# Restoring a one with an underboosted wordline

## The cell as a source follower

**Student:** A fixed resistance $R$ that charges a capacitance $C_s$ leaves a voltage deficit proportional to $e^{-t/(RC_s)}$. Why should an access transistor that writes a one into a DRAM cell behave differently?

**Lecturer:** Because its current need not be proportional to the deficit. Take an n-channel access transistor with its gate on the wordline at $V_{PP}$, one terminal on the bitline at $V_{BL}$ and the other on the storage node at $V_s<V_{BL}$. The bitline is then the drain and the storage node is the source. Let $V_T$ be the threshold voltage referred to the source, and let $k$ be the gain in A/V². In the square-law model the current into the cell is

$$I=k\int_{V_s}^{V_m}(V_{PP}-V_T-V)\,dV,\qquad V_m=\min(V_{BL},\,V_{PP}-V_T).$$

The wordline is underboosted when $V_{BL}\ge V_{PP}-V_T$. A slow corner with a high threshold pushes the cell towards this condition, because a larger $V_T$ lowers the right-hand side.

**Student:** And what does the condition do to the integral?

**Lecturer:** It sets the upper limit to $V_{PP}-V_T$. Define the deficit

$$u=V_{PP}-V_T-V_s .$$

For $u>0$ the integrand falls linearly from $u$ to zero over an interval of length $u$, so the integral is the area of a triangle:

$$I=\frac{k}{2}\,u^2 .$$

The transistor is saturated, and the storage node follows the gate towards the ceiling $V_{PP}-V_T$. That is a source follower with a capacitor as its load.

**Student:** The bitline voltage has vanished from the current. Would a bitline that moves during the restore change nothing?

**Lecturer:** Within this model it changes nothing, provided that $V_{BL}$ stays at or above $V_{PP}-V_T$ throughout. The saturation test $V_{BL}-V_s\ge V_{PP}-V_s-V_T$ has $V_s$ on both sides, so $V_s$ cancels. A cell that meets the test at the start therefore meets it at every later stored voltage, as long as the bitline keeps its side of the bargain.

Now let $C_s$ be constant, with its other plate at a fixed potential, and neglect leakage. Let the wordline already stand at $V_{PP}$ at $t=0$, and let $V_T$ be constant. Then $C_s\,dV_s/dt=I$, and since $du=-dV_s$,

$$\frac{du}{dt}=-a\,u^2,\qquad a=\frac{k}{2C_s},\qquad u(0)=u_0>0 .$$

The claim to be proved is

$$u(t)=\frac{u_0}{1+\dfrac{k\,u_0\,t}{2C_s}} .$$

## First derivation: integrate the reciprocal

**Student:** The equation is nonlinear. How do you solve it without guessing the answer?

**Lecturer:** Follow $1/u$ instead of $u$. While $u$ is positive, the chain rule gives

$$\frac{d}{dt}\!\left(\frac1u\right)=-\frac{1}{u^2}\frac{du}{dt}=a .$$

The reciprocal deficit grows at a constant rate. Integrating from $0$ to $t$,

$$\frac1{u(t)}=\frac1{u_0}+a\,t .$$

Multiply by $u_0$ and invert:

$$u(t)=\frac{u_0}{1+a\,u_0\,t}=\frac{u_0}{1+k\,u_0\,t/(2C_s)} .$$

**Student:** You divided by $u^2$. Suppose the cell reaches its ceiling at some finite time. Then the division fails.

**Lecturer:** Suppose $t_*$ were the first time with $u=0$. Before $t_*$ the division is allowed, so $1/u=1/u_0+at\le 1/u_0+at_*$. Hence

$$u(t)\ge\frac{1}{1/u_0+a\,t_*}>0\qquad (0\le t<t_*).$$

A continuous $u$ that stays above this positive bound cannot drop to zero at $t_*$. So there is no such time, and the formula holds for all $t\ge0$.

**Student:** The curve could still look exponential over a long stretch. What separates the two?

**Lecturer:** The local time constant. For an exponential, $-u/(du/dt)$ is a fixed number. Here

$$-\frac{u}{du/dt}=\frac{1}{a\,u}=t+t_h,\qquad t_h=\frac{1}{a\,u_0}=\frac{2C_s}{k\,u_0} .$$

It grows by one nanosecond for each nanosecond of waiting. For any rate $\gamma>0$ the product $e^{\gamma t}u(t)$ grows without bound, so the deficit eventually exceeds every decaying exponential. The tail follows from

$$\lim_{t\to\infty} t\,u(t)=\frac1a=\frac{2C_s}{k},$$

which no longer contains the starting deficit $u_0$.

## Second derivation: compare durations

**Student:** I would trust it more if it came out without that integral. Can you get the curve some other way?

**Lecturer:** Ask how long a restore takes, not where it stands. Let $T(p\to q)$ be the time in which the deficit falls from $p$ to $q$, with $p\ge q>0$.

**Student:** How do you know that this time is finite before you have a solution?

**Lecturer:** By counting charge. The step needs the charge $C_s(p-q)$. During the step the deficit lies between $q$ and $p$, so the current lies between $kq^2/2$ and $kp^2/2$. Therefore

$$\frac{2C_s(p-q)}{k\,p^2}\le T(p\to q)\le\frac{2C_s(p-q)}{k\,q^2}.$$

The upper bound is finite for every $q>0$. I shall need both bounds again.

Two properties of $T$ now fix its form. The first is additivity. The current depends on the present deficit and on nothing earlier, so for $p\ge m\ge q$

$$T(p\to q)=T(p\to m)+T(m\to q).$$

The second is scaling. Multiply both deficits by $\lambda>0$. The charge grows by $\lambda$ and the current at corresponding points by $\lambda^2$, so

$$T(\lambda p\to\lambda q)=\frac1\lambda\,T(p\to q).$$

**Student:** "Corresponding points" is vague. The current varies along the way.

**Lecturer:** Then take a whole restoring curve $u(t)$ and define $v(t)=\lambda\,u(\lambda t)$. Its rate is

$$\frac{dv}{dt}=\lambda^2\,u'(\lambda t)=-a\,\lambda^2u(\lambda t)^2=-a\,v^2 .$$

So $v$ is also a restoring curve. It starts at $\lambda p$ when $u$ starts at $p$, and it reaches $\lambda q$ at the time $T(p\to q)/\lambda$. The right-hand side $-au^2$ has a continuous derivative in $u$, so each starting deficit has one future, and $v$ is the curve that the cell follows from $\lambda p$.

**Student:** Fine. But two properties are not yet a formula.

**Lecturer:** They nearly are. For a reduction factor $r\ge1$ define

$$G(r)=p\,T(p\to p/r).$$

Scaling makes the right-hand side independent of $p$, because $\lambda p$ times $T/\lambda$ is $pT$. Now reduce the deficit by $r$ and then by $s$. The second step starts from $p/r$ and lasts $G(s)/(p/r)=r\,G(s)/p$. Additivity gives

$$G(rs)=G(r)+r\,G(s).$$

Reduce by $s$ first and by $r$ second, and the same total is

$$G(rs)=G(s)+s\,G(r).$$

Equate the two expressions and collect terms:

$$(s-1)\,G(r)=(r-1)\,G(s).$$

For $r,s>1$ this says $G(r)/(r-1)=G(s)/(s-1)$. The left side does not contain $s$ and the right side does not contain $r$, so both equal one constant $B$:

$$G(r)=B\,(r-1).$$

**Student:** So the shape is settled by the order of two steps. Where does the factor $2C_s/k$ come from?

**Lecturer:** From the two charge bounds. Put $q=p/r$ into them and multiply by $p$:

$$\frac{2C_s}{k}\,\frac{r-1}{r}\le B\,(r-1)\le\frac{2C_s}{k}\,r\,(r-1).$$

Divide by $r-1>0$:

$$\frac{2C_s}{k}\,\frac1r\le B\le\frac{2C_s}{k}\,r .$$

This holds for every $r>1$, while $B$ does not depend on $r$. Letting $r$ approach 1 squeezes $B$ to $2C_s/k$.

Finally take $p=u_0$ and $r=u_0/u$. The elapsed time is

$$t=\frac{G(u_0/u)}{u_0}=\frac{2C_s}{k\,u_0}\left(\frac{u_0}{u}-1\right).$$

Solving for $u$,

$$u(t)=\frac{u_0}{1+k\,u_0\,t/(2C_s)} .$$

**Student:** Isn't that the first derivation in disguise? Both begin with $I=ku^2/2$.

**Lecturer:** They share the current law, but not the argument. The first needs an antiderivative. The second uses none: additivity and scaling give the shape, and the charge bounds give the coefficient.

## A slow-corner model cell

**Student:** Put numbers on it. How bad is the tail?

**Lecturer:** Take a model cell with $V_{PP}=$ 2.0 V and a bitline held at 1.2 V. The slow-corner transistor has an assumed threshold of 0.9 V and an assumed gain of 20 µA/V². The assumed storage capacitance is 10 fF. The restore starts from $V_s=$ 0.6 V.

The ceiling $V_{PP}-V_T$ is 1.10 V, which is below the bitline, so the follower formula applies. The starting deficit is $u_0=$ 0.500 V, and the first halving takes $t_h=$ 2 ns. From $G(2)=B$, a halving that starts at deficit $p$ takes $B/p$, so each halving lasts twice as long as the one before:

| Halvings completed | Deficit (mV) | Last halving (ns) | Total time (ns) |
|---|---|---|---|
| 1 | 250 | 2 | 2 |
| 2 | 125 | 4 | 6 |
| 3 | 62.5 | 8 | 14 |
| 4 | 31.2 | 16 | 30 |

**Student:** Suppose the wordline closes after 20 ns. What is in the cell?

**Lecturer:** The deficit is then 45.5 mV and the stored level is 1.05 V. An exponential with the same starting deficit and the same initial slope would have left 0.0227 mV. Doubling the window brings the deficit down to 23.8 mV.

How quickly does the follower fall behind the exponential? The plot shows both deficits on a logarithmic scale against the restore time, with $u_0=$ 0.500 V and $t_h=$ 2 ns held fixed. They start with the same slope, but the exponential stays a straight line while the follower's curve flattens, and after 10 ns the follower's deficit is already 25 times the exponential's.

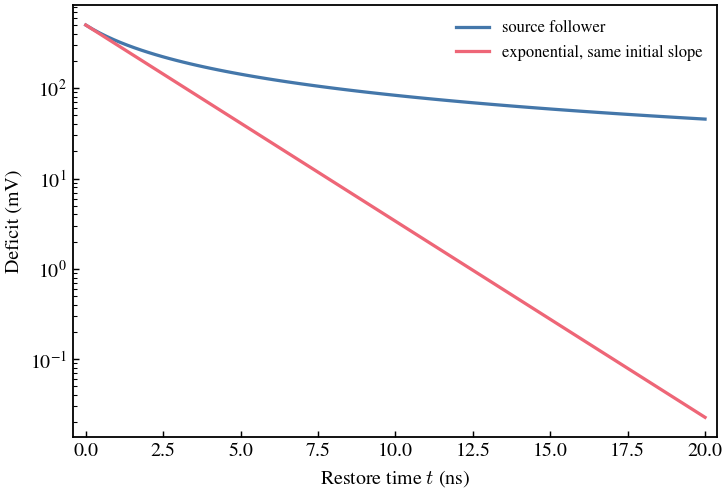

**Student:** But the bitline is higher than the ceiling. Isn't the real shortfall larger than $u$?

**Lecturer:** Measured from the bitline, it is

$$V_{BL}-V_s=u+\left(V_{BL}-V_{PP}+V_T\right).$$

At the end of the 20 ns window this is 145 mV. The bracket contributes 100 mV, and waiting does not reduce it, since $V_s$ tends to $V_{PP}-V_T$.

**Student:** Then how much does a still higher threshold cost?

**Lecturer:** Keep the starting voltage fixed. Raising $V_T$ lowers the ceiling and $u_0$ by the same amount. From $V_s=V_{PP}-V_T-u$,

$$\frac{\partial V_s}{\partial V_T}=-1+\frac{1}{(1+a\,u_0\,t)^2}.$$

The sensitivity starts at zero and tends to $-1$. At the end of the 20 ns window its magnitude is 0.992 mV of stored level per mV of threshold.

## What each route assumes

**Student:** Let me hold you to the premises. What do both routes need?

**Lecturer:** They share these:

- The current is $ku^2/2$ with constant $k$ and constant $V_T$. A threshold that changed with $V_s$ would make the ceiling move during the restore.
- The bitline stays at or above $V_{PP}-V_T$, and the wordline stays at $V_{PP}$.
- The capacitance $C_s$ is constant, its other plate is at a fixed potential, and no leakage current flows.
- The current responds to the present voltages without delay, and the starting deficit is positive.

**Student:** And separately?

**Lecturer:** The first route assumes that the current is a known function of the deficit, positive for $u>0$, whose reciprocal can be integrated. It makes no use of scaling.

The second route assumes that the current scales as the square of the deficit, that durations add, and that each deficit has one future. For the coefficient it also assumes that the current rises with the deficit, because the charge bounds take the smallest and largest currents from the ends of the step.

**Student:** Show me a case that tells these assumptions apart.

**Lecturer:** Boost the wordline until $D=V_{PP}-V_T-V_{BL}$ is positive. The upper limit of the current integral is now $V_{BL}$. With $w=V_{BL}-V_s$, the current becomes

$$I=\frac{k}{2}\,w\,(w+2D).$$

Multiplying $w$ by $\lambda\ne1$ no longer multiplies this current by $\lambda^2$, because $D$ stays fixed. The scaling step of the second route is lost.

The first route continues. With $z=1/w$, the charge balance $dw/dt=-a\,w(w+2D)$ becomes

$$\frac{dz}{dt}=a\,(1+2Dz).$$

This is linear in $z$, and its solution with $w(0)=w_0$ is

$$\frac1w=\left(\frac1{w_0}+\frac1{2D}\right)e^{2aDt}-\frac1{2D}.$$

**Student:** So there is my exponential after all.

**Lecturer:** Yes, with the late-time rate $2aD=kD/C_s$. As $D\to0$ that rate vanishes, and the solution tends to $1/w=1/w_0+at$, which is the algebraic law again.

In the model cell, raise $V_{PP}$ to 2.6 V and leave everything else unchanged. The cell then comes within 10 mV of its ceiling, which is now the bitline voltage, in 3.63 ns. With the underboosted wordline, coming within 10 mV of the lower ceiling $V_{PP}-V_T$ takes 98 ns.